\section*{Nucleation barrier for a pressurised void at a bonded interface}

\subsection*{Statement}

Two thick wafers of the same isotropic elastic solid, with Young's modulus $E$ and Poisson ratio $\nu$, are bonded along a plane. A circular, penny-shaped void of radius $a$ lies in this plane and contains gas at a constant excess pressure $p>0$. Let $W$ be the work of adhesion and let
\begin{equation}
E'=\frac{E}{1-\nu^2}.
\label{eq:modulus}
\end{equation}
The free energy of the void, measured from the intact interface, is
\begin{equation}
\Omega(a)=\pi a^2W-\frac{8p^2a^3}{3E'} .
\label{eq:omega}
\end{equation}
It has a maximum at the critical radius
\begin{equation}
a_c=\frac{\pi E'W}{4p^2}=\frac{\pi E W}{4(1-\nu^2)p^2},
\label{eq:ac}
\end{equation}
and the nucleation barrier is
\begin{equation}
\Omega_c=\Omega(a_c)=\frac{\pi a_c^2W}{3}=\frac{\pi^3E'^2W^3}{48\,p^4}.
\label{eq:barrier}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The solids obey isothermal, small-strain linear elasticity up to the edge of the void. Their outer surfaces are so distant that the limit $a/h\to0$ is taken, where $h$ is the thickness of each wafer.
\item A uniform ambient pressure $p_0$ acts on all outer surfaces. The gas pressure is $p_g=p_0+p$, so $p$ is the excess over ambient.
\item The gas is in equilibrium with a reservoir at fixed temperature $T$ and chemical potential. Its pressure therefore stays constant as the void grows, and a gas volume $V$ contributes $-p_gV$ to the grand potential.
\item $W$ is the reversible work per unit area of interface needed to separate the solids at that temperature and chemical potential. With surface free energies $\gamma_1,\gamma_2$ and interface free energy $\gamma_{12}$, it is $W=\gamma_1+\gamma_2-\gamma_{12}$. It counts both new surfaces together, is uniform over the area considered, and does not depend on $a$.
\item The path of nucleation is the family of circular voids with radius growing from zero.
\end{enumerate}

Cylindrical coordinates $(r,z)$ have their origin at the centre of the void, and the interface is $z=0$. Tensile stress is positive. Subscripts $x,y,z$ on the potential $\phi$ denote partial derivatives.

\subsection*{Proof}

\paragraph{Step 1: the excess pressure drives the void.}
Before the void opens, the solid carries the uniform stress $\sigma^{(0)}=-p_0\mathbf 1$. Let $\mathbf u$ be the additional displacement caused by opening, with strain $\varepsilon$ and stress $\sigma$. The additional tractions vanish on the outer surfaces and amount to a pressure $p_g-p_0=p$ on the void faces. The change in strain energy is
\begin{equation}
\Delta U=U+\int\sigma^{(0)}:\varepsilon\,dV',\qquad
U=\frac12\int\sigma:\varepsilon\,dV'.
\end{equation}
The divergence theorem turns the cross term into the work of the uniform tractions on $\mathbf u$. If the outer envelope gains the volume $\Delta V_{\rm out}$ and the void has the volume $V$, then
\begin{equation}
\int\sigma^{(0)}:\varepsilon\,dV'=-p_0\Delta V_{\rm out}+p_0V .
\end{equation}
The second sign is positive because the normal pointing out of the solid points into the void, against the displacement of its faces. The ambient load contributes $+p_0\Delta V_{\rm out}$, the gas contributes $-p_gV$, and the new surfaces contribute $\pi a^2W$. The sum is
\begin{equation}
\Omega=U-pV+\pi a^2W .
\label{eq:balance}
\end{equation}
The ambient pressure has dropped out except through $p=p_g-p_0$.

\paragraph{Step 2: a shear-free solution for the upper half-space.}
Let $G=E/[2(1+\nu)]$, and let $\phi$ be harmonic for $z>0$. Set
\begin{align}
2Gu_x&=(1-2\nu)\phi_x+z\phi_{xz},\nonumber\\
2Gu_y&=(1-2\nu)\phi_y+z\phi_{yz},\label{eq:displacement}\\
2Gu_z&=-2(1-\nu)\phi_z+z\phi_{zz}.\nonumber
\end{align}
Since $\nabla^2\phi=0$, the divergence satisfies $2G\nabla\cdot\mathbf u=-2(1-2\nu)\phi_{zz}$. Also, $\nabla^2(2G\mathbf u)=2\nabla\phi_{zz}$. Hence
\begin{equation}
\nabla^2\mathbf u+\frac{1}{1-2\nu}\nabla(\nabla\cdot\mathbf u)=0,
\end{equation}
which is the equation of elastic equilibrium without body force. Hooke's law gives
\begin{equation}
\sigma_{xz}=z\phi_{xzz},\qquad
\sigma_{yz}=z\phi_{yzz},\qquad
\sigma_{zz}=-\phi_{zz}+z\phi_{zzz}.
\end{equation}
The shear tractions vanish at $z=0$. With $f=-\phi_z$ and $(1-\nu)/G=2/E'$, the remaining surface quantities are
\begin{equation}
u_z(r,0)=\frac{2}{E'}f(r,0),\qquad
\sigma_{zz}(r,0)=\left.\frac{\partial f}{\partial z}\right|_{z=0}.
\label{eq:surface}
\end{equation}

The lower solid is the mirror image of the upper one. Continuity outside the void therefore requires $u_z=0$ for $r>a$, while the gas requires $\sigma_{zz}=-p$ for $r<a$. Thus
\begin{equation}
f=0\quad(r>a),\qquad
-\frac{\partial f}{\partial z}=p\quad(r<a)
\label{eq:mixed}
\end{equation}
on $z=0$. Mirror symmetry makes the in-plane displacements and normal tractions agree across the bonded region.

\paragraph{Step 3: solution of the mixed boundary conditions.}
Take
\begin{equation}
f(r,z)=\int_0^\infty A(k)e^{-kz}J_0(kr)\,dk,\qquad
A(k)=\frac{2p}{\pi}\int_0^a t\sin(kt)\,dt .
\label{eq:hankel}
\end{equation}
Each term is harmonic and decays for $z>0$. The corresponding potential is obtained by replacing $A(k)$ with $A(k)/k$; this integral converges at small $k$ because $A(k)$ is proportional to $k$ there.

The boundary values follow from the Laplace transform
\begin{equation}
\int_0^\infty e^{-sk}J_0(kr)\,dk=\frac{1}{\sqrt{s^2+r^2}},\qquad \operatorname{Re}s>0.
\label{eq:laplace}
\end{equation}
Put $s=\epsilon-it$ with $t>0$ and let $\epsilon\to0^+$. The branch continuous with the positive root at positive $s$ gives
\begin{align}
\int_0^\infty\cos(kt)J_0(kr)\,dk&=
\begin{cases}(r^2-t^2)^{-1/2},&t<r,\\0,&t>r,\end{cases}
\label{eq:cosine}\\
\int_0^\infty\sin(kt)J_0(kr)\,dk&=
\begin{cases}0,&t<r,\\(t^2-r^2)^{-1/2},&t>r.\end{cases}
\label{eq:sine}
\end{align}
These integrals are understood as the limit $\epsilon\to0^+$, which is the limit $z\to0^+$ in \eqref{eq:hankel}.

For $r>a$, every $t$ in \eqref{eq:hankel} is smaller than $r$, so \eqref{eq:sine} gives $f=0$. For $r<a$,
\begin{equation}
f(r,0)=\frac{2p}{\pi}\int_r^a\frac{t\,dt}{\sqrt{t^2-r^2}}
=\frac{2p}{\pi}\sqrt{a^2-r^2}.
\label{eq:f}
\end{equation}
For the traction, integration by parts yields
\begin{equation}
kA(k)=\frac{2p}{\pi}\left[\int_0^a\cos(kt)\,dt-a\cos(ka)\right].
\end{equation}
When $r<a$, the last term contributes zero by \eqref{eq:cosine}. The first gives
\begin{equation}
-\left.\frac{\partial f}{\partial z}\right|_{z=0}
=\frac{2p}{\pi}\int_0^r\frac{dt}{\sqrt{r^2-t^2}}
=\frac{2p}{\pi}\,\frac{\pi}{2}=p .
\end{equation}
Both conditions in \eqref{eq:mixed} hold. The strain energy is finite, so the uniqueness theorem of linear elastostatics identifies this as the required solution, with displacement vanishing at infinity.

\paragraph{Step 4: opening, volume and strain energy.}
The two faces move apart by equal amounts. Equations \eqref{eq:surface} and \eqref{eq:f} therefore give the full opening
\begin{equation}
\delta(r)=2u_z(r,0)=\frac{8p}{\pi E'}\sqrt{a^2-r^2},\qquad r<a.
\label{eq:opening}
\end{equation}
It is positive throughout the void, so the faces do not touch. Integration over the disc gives
\begin{equation}
V=2\pi\int_0^a\delta(r)r\,dr
=\frac{16p}{E'}\int_0^a r\sqrt{a^2-r^2}\,dr
=\frac{16pa^3}{3E'}.
\label{eq:volume}
\end{equation}
By Clapeyron's theorem, the strain energy of a linear elastic body is half the final tractions times their displacements. The additional tractions do work on the void faces, and hence
\begin{equation}
U=\frac12pV=\frac{8p^2a^3}{3E'} .
\label{eq:strain}
\end{equation}
Substitution of \eqref{eq:volume} and \eqref{eq:strain} into \eqref{eq:balance} gives $U-pV=-U$ and establishes \eqref{eq:omega}.

\paragraph{Step 5: critical radius and barrier.}
Differentiation of \eqref{eq:omega} gives
\begin{equation}
\frac{d\Omega}{da}=2\pi aW-\frac{8p^2a^2}{E'}
=2\pi aW\left(1-\frac{a}{a_c}\right),
\label{eq:slope}
\end{equation}
with $a_c$ from \eqref{eq:ac}. The slope is positive for $0<a<a_c$ and negative for $a>a_c$. The stationary point at $a_c$ is therefore the maximum over positive radii; its curvature is $-2\pi W$.

From \eqref{eq:ac}, $p^2a_c/E'=\pi W/4$. The three contributions at the maximum are
\begin{equation}
U=\frac{2}{3}\pi a_c^2W,\qquad
-pV=-\frac{4}{3}\pi a_c^2W,\qquad
\pi a_c^2W .
\end{equation}
Their sum is $\pi a_c^2W/3$. Inserting $a_c$ gives the second form in \eqref{eq:barrier}, which completes the proof. \hfill$\square$

\subsection*{Cross-check from the stress at the edge}

For $r>a$, the cosine integral in \eqref{eq:cosine} gives the stress on the bonded plane:
\begin{equation}
\sigma_{zz}(r,0)=\frac{2p}{\pi}
\left[\frac{a}{\sqrt{r^2-a^2}}-\arcsin\frac ar\right].
\end{equation}
The second term is finite at the edge. The stress-intensity factor is thus
\begin{equation}
K_I=\lim_{r\to a^+}\sqrt{2\pi(r-a)}\,\sigma_{zz}(r,0)
=2p\sqrt{\frac a\pi}.
\end{equation}
Irwin's relation for plane strain at the edge gives the energy release rate
\begin{equation}
\mathcal G=\frac{K_I^2}{E'}=\frac{4p^2a}{\pi E'} .
\end{equation}
The condition $\mathcal G=W$ reproduces \eqref{eq:ac}. Moreover, growth by $da$ creates the area $2\pi a\,da$, so
\begin{equation}
\Omega_c=\int_0^{a_c}(W-\mathcal G)\,2\pi a\,da
=\frac{\pi a_c^2W}{3}.
\end{equation}
This recovers the barrier from the edge stress without using the void volume.

\subsection*{Consequences}

\paragraph{Opening of the critical void.}
Setting $r=0$ and $a=a_c$ in \eqref{eq:opening} gives
\begin{equation}
\delta_c(0)=\frac{2W}{p}.
\label{eq:central}
\end{equation}
The elastic constants cancel: a stiffer solid has a wider critical void with the same central opening.

\paragraph{Barrier left for an existing void.}
If an unbonded spot already forms a pressurised void of radius $a_0=y a_c$, with $0\le y\le1$, the remaining barrier is
\begin{equation}
\Omega_c-\Omega(a_0)=\Omega_c(1-3y^2+2y^3)
=\Omega_c(1-y)^2(1+2y).
\end{equation}
At half the critical radius, half the barrier remains.

\paragraph{Dependence on pressure and adhesion.}
At fixed $E'$, halving $p$ multiplies the barrier by sixteen, while halving $W$ divides it by eight. A weakly adhering patch thus lowers the barrier through both its smaller critical area and its smaller work per area.

\paragraph{Finite patch.}
Consider a void concentric with a circular patch of radius $b$ and uniform adhesion $W$. The critical void fits inside the patch if $a_c\le b$, or
\begin{equation}
p\ge p_b=\sqrt{\frac{\pi E'W}{4b}} .
\label{eq:patch}
\end{equation}

\subsection*{Numerical illustration: a hydrocarbon-contaminated silicon patch}

Two bonded silicon wafers, each 775~$\mu$m thick, contain a contaminated patch with $W=$~0.01~J/m$^2$. The patch has an assumed radius of 50~$\mu$m, and the gas has an assumed excess pressure of 10~MPa. The temperature is 600~K.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}=$~165.64~GPa, $C_{12}=$~63.94~GPa and $C_{44}=$~79.51~GPa. The model takes them as independent of temperature and replaces each cubic wafer by an isotropic solid with the Voigt--Reuss--Hill averages
\begin{align}
\kappa&=\frac{C_{11}+2C_{12}}{3},\nonumber\\
G&=\frac12\left[
\frac{C_{11}-C_{12}+3C_{44}}5+
\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}
\right],\\
E&=\frac{9\kappa G}{3\kappa+G},\qquad
\nu=\frac{3\kappa-2G}{2(3\kappa+G)}.\nonumber
\end{align}
These give $E=$~163~GPa, $\nu=$~0.223 and $E'=$~171~GPa.

Equation \eqref{eq:ac} then yields a critical radius of 13.4~$\mu$m. Its ratio to the thickness of one wafer is 0.0173, and it is smaller than the patch radius. By \eqref{eq:patch}, the critical void fits inside this patch at excess pressures from 5.18~MPa upwards. Its central opening, from \eqref{eq:central}, is 2~nm.

The barrier from \eqref{eq:barrier} is
1.89 × 10⁻¹²~J, which is 2.28 × 10⁸ times $k_BT$. For this model patch, nucleation from the intact interface thus requires a reversible work larger than the thermal energy $k_BT$ by this factor.

The plot below shows the free energy \eqref{eq:omega} of a void in this patch against its radius at three excess pressures, with $W=$~0.01~J/m$^2$ and $E'=$~171~GPa held fixed. Each curve rises to a maximum at its critical radius and then falls. A higher pressure lowers this maximum and moves it to a smaller radius.

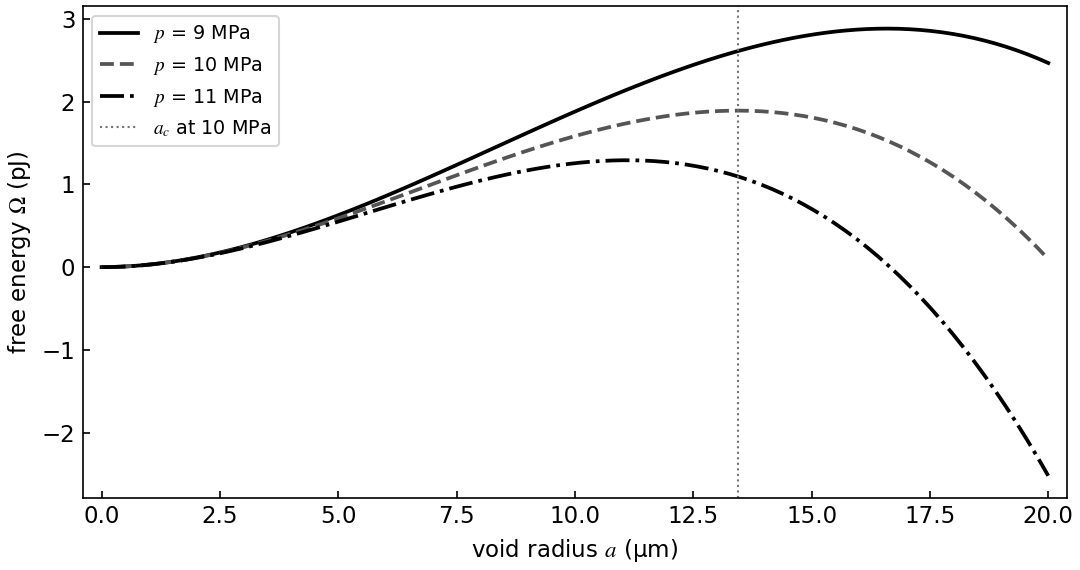

